# Why does a sliding skyrmion lattice weaken its own topological Hall field, and what has that to do with a precessing domain wall?

I am trying to understand the spin-motive force. I have met the emergent electric field in the form

$$e_i=\pm\frac{\hbar}{2e}\,\mathbf n\cdot(\partial_i\mathbf n\times\partial_t\mathbf n),$$

and I would like to see it derived, with the sign settled. The case I have in mind is a skyrmion lattice in MnSi that slides under a current above depinning. Three things are unclear to me:

1. Why is this field equal to $-\mathbf u\times\mathbf b$ when the texture moves rigidly with velocity $\mathbf u$, and why does that reduce the Hall field?
2. How does the same formula give a voltage $P\hbar\gamma B/e$ across a 180° wall that precesses in a field $B$?
3. Where does the spin polarization $P$ come from, if the force on one electron does not contain it?

---

## Answer

The exchange coupling ties each conduction spin to the local texture. A texture that varies in space and time then acts on the electron's orbital motion through a Berry connection. The plan is to find that connection, read off the force, and let two spin channels share the resulting electromotive force.

### 1. Premises and conventions

- The elementary charge is $e>0$, so an electron carries $-e$. Repeated indices are summed.
- The unit vector $\mathbf n(\mathbf r,t)$ is the direction of the local spins. Their moments are antiparallel to them, so the magnetization is $-M_s\mathbf n$.
- A conduction electron of mass $m$ obeys
$$H=\frac{\mathbf p^2}{2m}-\Delta\,\boldsymbol\sigma\cdot\mathbf n(\mathbf r,t)+U(\mathbf r),\qquad \Delta>0 .$$
- The motion is adiabatic: an electron stays in the local spin state $\chi_s$ with $\boldsymbol\sigma\cdot\mathbf n\,\chi_s=s\chi_s$, where $s=+1$ or $s=-1$.
- Spin–orbit coupling of the conduction electrons and the Lorentz and Zeeman terms of the real magnetic field are left out of $H$. The texture is smooth and its motion is prescribed, except in section 6, where the wall's motion is calculated.

With polar angles, $\mathbf n=(\sin\theta\cos\varphi,\sin\theta\sin\varphi,\cos\theta)$, the two spinors can be chosen as

$$\chi_+=\begin{pmatrix}\cos\frac\theta2\\ e^{i\varphi}\sin\frac\theta2\end{pmatrix},\qquad
\chi_-=\begin{pmatrix}-e^{-i\varphi}\sin\frac\theta2\\ \cos\frac\theta2\end{pmatrix}.$$

### 2. The orbital Hamiltonian of one spin channel

Write the wave function as $\psi=\chi_s f$, with a scalar $f(\mathbf r,t)$, and define the Berry connection

$$a_\mu=i\,\chi_s^\dagger\partial_\mu\chi_s,\qquad \mu=x,y,z,t .$$

It is real because $\chi_s^\dagger\chi_s=1$. Multiply the Schrödinger equation from the left by $\chi_s^\dagger$. The time derivative becomes

$$\chi_s^\dagger\, i\hbar\,\partial_t(\chi_s f)=i\hbar\,\partial_t f+\hbar a_t f .$$

For the kinetic energy, use $\chi_s^\dagger\partial_i\chi_s=-ia_i$. Differentiating this relation gives

$$\chi_s^\dagger\partial_i^2\chi_s=-i\,\partial_ia_i-|\partial_i\chi_s|^2$$

for each direction $i$. The product rule then yields

$$-\chi_s^\dagger\partial_i^2(\chi_sf)=-(\partial_i-ia_i)^2f+\left(|\partial_i\chi_s|^2-a_i^2\right)f .$$

Inserting either spinor, the last bracket is

$$|\partial_i\chi_s|^2-a_i^2=\tfrac14\left[(\partial_i\theta)^2+\sin^2\theta\,(\partial_i\varphi)^2\right]=\tfrac14(\partial_i\mathbf n)^2 .$$

So $f$ obeys a Schrödinger equation with the Hamiltonian

$$H_s=\frac{(\mathbf p-\hbar\mathbf a)^2}{2m}-\hbar a_t+W+U-s\Delta,\qquad W=\frac{\hbar^2}{8m}\sum_i(\partial_i\mathbf n)^2 .$$

Thus $\hbar\mathbf a$ acts as a vector potential and $-\hbar a_t$ as a scalar potential energy. The term $W$ is an ordinary potential energy, the same for both channels.

### 3. The force, with its sign

Treat the centre of a wave packet classically. Its velocity is $\mathbf v=(\mathbf p-\hbar\mathbf a)/m$, and Hamilton's equation for the momentum reads

$$\dot p_i=\hbar v_j\,\partial_ia_j+\hbar\,\partial_ia_t-\partial_i(W+U).$$

Subtract the total time derivative $\hbar\dot a_i=\hbar(\partial_ta_i+v_j\partial_ja_i)$ to get

$$m\dot v_i=\hbar\,\Omega_{it}+\hbar\,\Omega_{ij}v_j-\partial_i(W+U),\qquad \Omega_{\mu\nu}=\partial_\mu a_\nu-\partial_\nu a_\mu .$$

From the spinors, $a_\mu=-s\sin^2\frac\theta2\,\partial_\mu\varphi$. Taking the antisymmetric derivative,

$$\Omega_{\mu\nu}=-\frac s2\sin\theta\,(\partial_\mu\theta\,\partial_\nu\varphi-\partial_\nu\theta\,\partial_\mu\varphi).$$

The unit vectors of the polar angles satisfy $\hat{\boldsymbol\theta}\times\hat{\boldsymbol\varphi}=\mathbf n$, and $\partial_\mu\mathbf n=\partial_\mu\theta\,\hat{\boldsymbol\theta}+\sin\theta\,\partial_\mu\varphi\,\hat{\boldsymbol\varphi}$. Therefore

$$\Omega_{\mu\nu}=-\frac s2\,\mathbf n\cdot(\partial_\mu\mathbf n\times\partial_\nu\mathbf n).$$

This form contains $\mathbf n$ alone, so the choice of spinor phase has dropped out.

Now write the Berry part of the force as that of a charge $-e$ in two fields, $-e\,s(\mathbf e+\mathbf v\times\mathbf b)$, with the channel sign $s$ taken out. Comparing the terms without velocity gives

$$\boxed{\,e_i=\frac{\hbar}{2e}\,\mathbf n\cdot(\partial_i\mathbf n\times\partial_t\mathbf n)\,}$$

Comparing the terms linear in $\mathbf v$ gives $\epsilon_{ijk}b_k=\frac{\hbar}{2e}\mathbf n\cdot(\partial_i\mathbf n\times\partial_j\mathbf n)$. Its $xy$ component is

$$b_z=\frac{\hbar}{2e}\,\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n).$$

The sign $\pm$ in your formula is therefore $s$: plus for electrons with spin parallel to $\mathbf n$, minus for antiparallel ones.

### 4. Rigid motion

Let the texture slide without deformation, $\mathbf n(\mathbf r,t)=\mathbf n_0(\mathbf r-\mathbf ut)$. The chain rule gives $\partial_t\mathbf n=-u_j\partial_j\mathbf n$, so

$$e_i=-\frac{\hbar}{2e}\,u_j\,\mathbf n\cdot(\partial_i\mathbf n\times\partial_j\mathbf n)=-\epsilon_{ijk}u_jb_k .$$

That is

$$\boxed{\,\mathbf e=-\mathbf u\times\mathbf b\,}$$

and the Berry force on an electron becomes $-e\,s\,(\mathbf v-\mathbf u)\times\mathbf b$. It depends on the velocity relative to the texture. An electron that keeps pace with the texture sees a static spin pattern and feels no such force.

### 5. The Hall field of a sliding lattice

One more set of premises turns the force into a measurable field. Let channel $s$ have a uniform carrier density $n_s$, with total $n=n_++n_-$. Both channels lose momentum to the crystal at the same rate $1/\tau$. Their conductivities are $\sigma_s=n_se^2\tau/m$, and the polarization is

$$P=\frac{\sigma_+-\sigma_-}{\sigma_++\sigma_-} .$$

Let $\Phi_s$ be the electrochemical potential of channel $s$ divided by $-e$. It includes the ordinary potential, the diffusion term and $W$. In the steady state the friction force balances the driving force, so

$$\mathbf j_s=\sigma_s\left[-\nabla\Phi_s+s(\mathbf e+\mathbf v_s\times\mathbf b)\right].$$

Take a lattice that varies in the $xy$ plane, with the electrons drifting along $x$. The calculation keeps first order in $\mathbf e$ and $\mathbf b$. The velocity inside $\mathbf v_s\times\mathbf b$ is then needed at zeroth order, where both channels have the same uniform drift velocity $v\hat{\mathbf x}$. With $\mathbf b=b_z\hat{\mathbf z}$, the $y$ components are

$$(\mathbf v\times\mathbf b)_y=-v\,b_z,\qquad e_y=-(\mathbf u\times\mathbf b)_y=u_xb_z .$$

Average over one lattice cell. Let $E_y=-\langle\partial_y\Phi_s\rangle$ be the mean transverse field, taken to be the same in both channels. No net current flows along $y$ in the open Hall circuit:

$$0=\sum_s\sigma_s\left[E_y+s\,(u_x-v)\langle b_z\rangle\right].$$

Solving for the field,

$$\boxed{\,E_y=P\,\langle b_z\rangle\,(v-u_x)\,}$$

This answers your third question. One electron feels the full force of its channel, but the two channels feel opposite forces. The open-circuit condition weights those forces by conductivity and leaves the factor $P$.

Relative to the pinned lattice, $u_x=0$, the Hall field is multiplied by $1-u_x/v$. It is reduced when the lattice follows the electrons with $0<u_x<v$.

The mean field $\langle b_z\rangle$ follows from topology. Over a cell of area $A_c$, the integral of $\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n)$ is the signed area that $\mathbf n$ covers on the unit sphere. If the sphere is covered $Q$ times, this area is $4\pi Q$, and

$$\langle b_z\rangle=\frac{\hbar}{2e}\,\frac{4\pi Q}{A_c}=\frac{h}{e}\,\frac{Q}{A_c}.$$

For a skyrmion with $\mathbf n=+\hat{\mathbf z}$ in the core and $-\hat{\mathbf z}$ at the rim, whose in-plane part points radially outward, $Q=+1$.

There is a useful way to count the motive part. Over a sample width $w$ it contributes a voltage of magnitude $P\langle b_z\rangle u_xw$, for positive $P$, $Q$ and $u_x$. Skyrmions cross a line of length $w$ along $y$ at the rate $u_xw/A_c$. With $Q=1$, each crossing therefore contributes a voltage–time area $Ph/e$.

### 6. The precessing 180° wall

**The voltage for a given precession.** Let a wall vary along $x$ alone, with $\theta$ going from $0$ on the left to $\pi$ on the right, and with $\varphi(t)$ uniform. Then $\mathbf b=0$. The emergent electric field is

$$e_x=\frac{\hbar}{2e}\sin\theta\,\partial_x\theta\;\dot\varphi .$$

Its integral depends on the end values of $\theta$ and not on the profile:

$$\int e_x\,dx=\frac{\hbar\dot\varphi}{2e}\left[-\cos\theta\right]_{0}^{\pi}=\frac{\hbar\dot\varphi}{e}.$$

In open circuit $j_++j_-=0$. Let the two channels have a common potential $\Phi$ far from the wall on each side. Integrating the sum of the channel currents across the wall gives

$$V=\Phi_{\rm right}-\Phi_{\rm left}=P\,\frac{\hbar\dot\varphi}{e}.$$

One full turn of $\varphi$ thus gives $\int V\,dt=Ph/e$, the same amount as one skyrmion crossing.

**The precession rate.** Take a field $B$ along $z$ and the energy density

$$\mathcal E=A(\partial_x\mathbf n)^2+K\sin^2\theta+K_\perp\sin^2\theta\sin^2\varphi+M_sB\cos\theta ,$$

where $A,K>0$ and $K_\perp\ge0$. The Zeeman term is positive because the magnetization is $-M_s\mathbf n$. With $\gamma=g\mu_B/\hbar$, the spin density is $S_0=M_s/\gamma$. Let $G$ be the energy per wall area, $G=\int\mathcal E\,dx$. The Landau–Lifshitz–Gilbert equation with damping $\alpha$ is

$$S_0\dot{\mathbf n}=-\mathbf n\times\left(\frac{\delta G}{\delta\mathbf n}+\alpha S_0\dot{\mathbf n}\right).$$

Its components along $\hat{\boldsymbol\varphi}$ and $\hat{\boldsymbol\theta}$ are

$$S_0\sin\theta\,\dot\varphi=-\frac{\delta G}{\delta\theta}-\alpha S_0\dot\theta,\qquad
S_0\sin\theta\,\dot\theta=\frac{\delta G}{\delta\varphi}+\alpha S_0\sin^2\theta\,\dot\varphi .$$

Now assume a rigid profile, $\theta=2\arctan e^{(x-X)/\lambda}$ with constant $\lambda$ and moving centre $X(t)$. It satisfies $\partial_x\theta=\sin\theta/\lambda$, so $\dot\theta=-\dot X\sin\theta/\lambda$. The integrals needed are

$$\int\sin\theta\,\partial_x\theta\,dx=2,\qquad \int\sin^2\theta\,dx=2\lambda,\qquad \int(\partial_x\theta)^2dx=\frac2\lambda .$$

Multiply the first component equation by $\partial_x\theta$ and integrate. The exchange and anisotropy terms are total derivatives that vanish at both ends, which leaves the force balance

$$\dot\varphi=\gamma B+\alpha\,\frac{\dot X}{\lambda}.$$

Integrate the second one directly to obtain the torque balance about $z$:

$$-\frac{\dot X}{\lambda}=\frac{\gamma K_\perp}{M_s}\sin2\varphi+\alpha\dot\varphi .$$

Eliminating $\dot X$,

$$(1+\alpha^2)\,\dot\varphi=\gamma\,(B-B_W\sin2\varphi),\qquad B_W=\frac{\alpha K_\perp}{M_s}.$$

For $0\le B\le B_W$, with $B_W>0$, the right side has a zero, so a constant angle is possible and the voltage of that state vanishes. For $B>B_W$ it has no zero and $\varphi$ keeps turning. This is the regime above Walker breakdown. The time for one turn is

$$T_1=\frac{1+\alpha^2}{\gamma}\int_0^{2\pi}\frac{d\varphi}{B-B_W\sin2\varphi}=\frac{1+\alpha^2}{\gamma}\,\frac{2\pi}{\sqrt{B^2-B_W^2}} .$$

The mean rate is $2\pi/T_1$, and hence the mean voltage is

$$\boxed{\,\overline V=P\,\frac{\hbar\gamma}{e}\,\frac{\sqrt{B^2-B_W^2}}{1+\alpha^2}\;\longrightarrow\;P\,\frac{g\mu_BB}{e}\,}$$

The arrow denotes the limit $B_W/B\to0$ and $\alpha\to0$, in which $\dot\varphi=\gamma B$. For an assumed $g=$ 2, the coefficient $g\mu_B/e$ is 1.16 × 10⁻⁴ V/T. The formula you quoted is this limit.

### 7. Numbers for a sliding lattice

For your setting, take a model metallic film that plays the part of MnSi. Its material parameters are assumed, so the results belong to the model.

The skyrmions form a triangular lattice with assumed spacing $d=$ 20 nm and $Q=1$. The cell area is $A_c=\frac{\sqrt3}{2}d^2$, which gives

$$\langle b_z\rangle=\frac{2h}{\sqrt3\,e\,d^2},$$

or 11.9 T.

The assumed carrier density is $n=$ 4 × 10²⁸ m⁻³ and the assumed polarization is $P=$ 0.1. A current density of magnitude $j=$ 10⁷ A/m² is applied along $-x$, so the electrons drift along $+x$ with $v=j/(ne)=$ 0.00156 m/s.

For the motion above depinning, assume the linear law

$$u_x=\kappa\,(v-v_c),\qquad v>v_c=\frac{j_c}{ne},$$

with an assumed threshold $j_c=$ 2 × 10⁶ A/m² and an assumed slope $\kappa=$ 0.5. The applied current exceeds the threshold, and the lattice slides at $u_x=$ 6.24 × 10⁻⁴ m/s.

The Hall field follows from $E_y=P\langle b_z\rangle(v-u_x)$:

| State of the lattice at this current | $E_y$ (V/m) | Voltage magnitude across a width of 1 mm (V) |
|---|---|---|
| held at rest | 0.00186 | 1.86 × 10⁻⁶ |
| sliding | 0.00112 | 1.12 × 10⁻⁶ |

The emergent electric field of the moving lattice thus lowers the Hall voltage to 0.600 of its pinned value, a drop of 7.45 × 10⁻⁷ V.

Compared with a lattice held at rest, one that is free to slide has the same Hall field up to the threshold $j_c$ and a smaller one beyond it. The figure shows both fields against the current density $j$, with $d=$ 20 nm, $n=$ 4 × 10²⁸ m⁻³, $P=$ 0.1, $j_c=$ 2 × 10⁶ A/m² and $\kappa=$ 0.5 held fixed. Above $j_c$ the field of the sliding lattice still rises, but its slope is only $1-\kappa=$ 0.50 of the pinned one, so the gap between the lines widens with current.

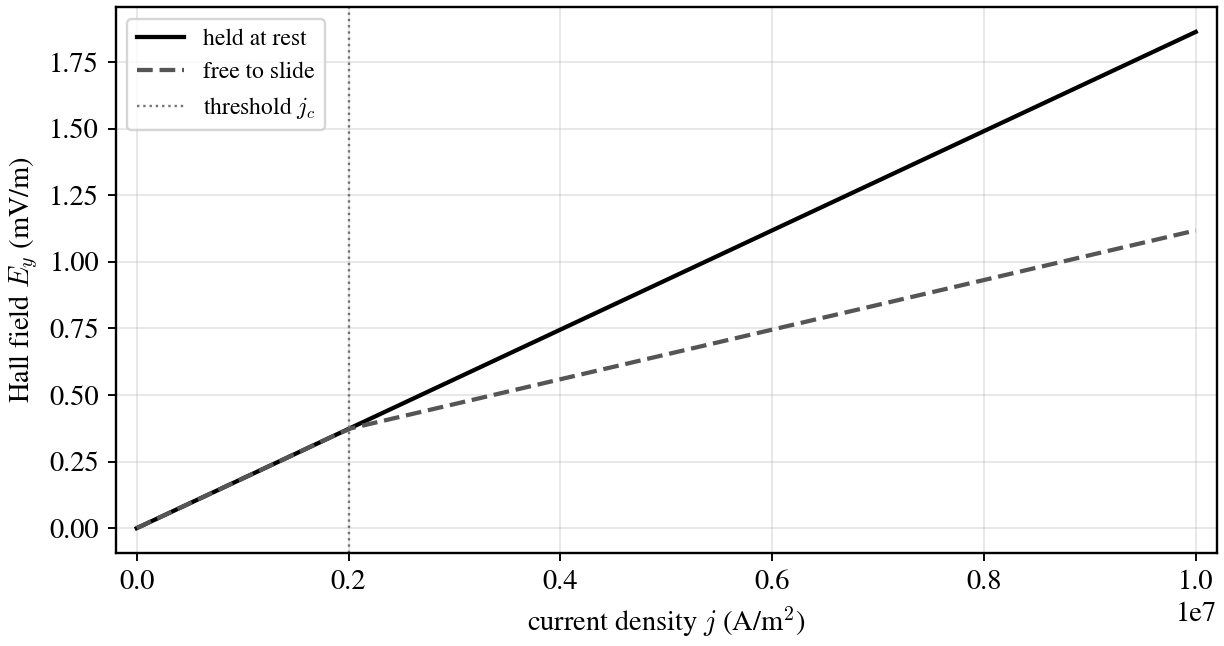

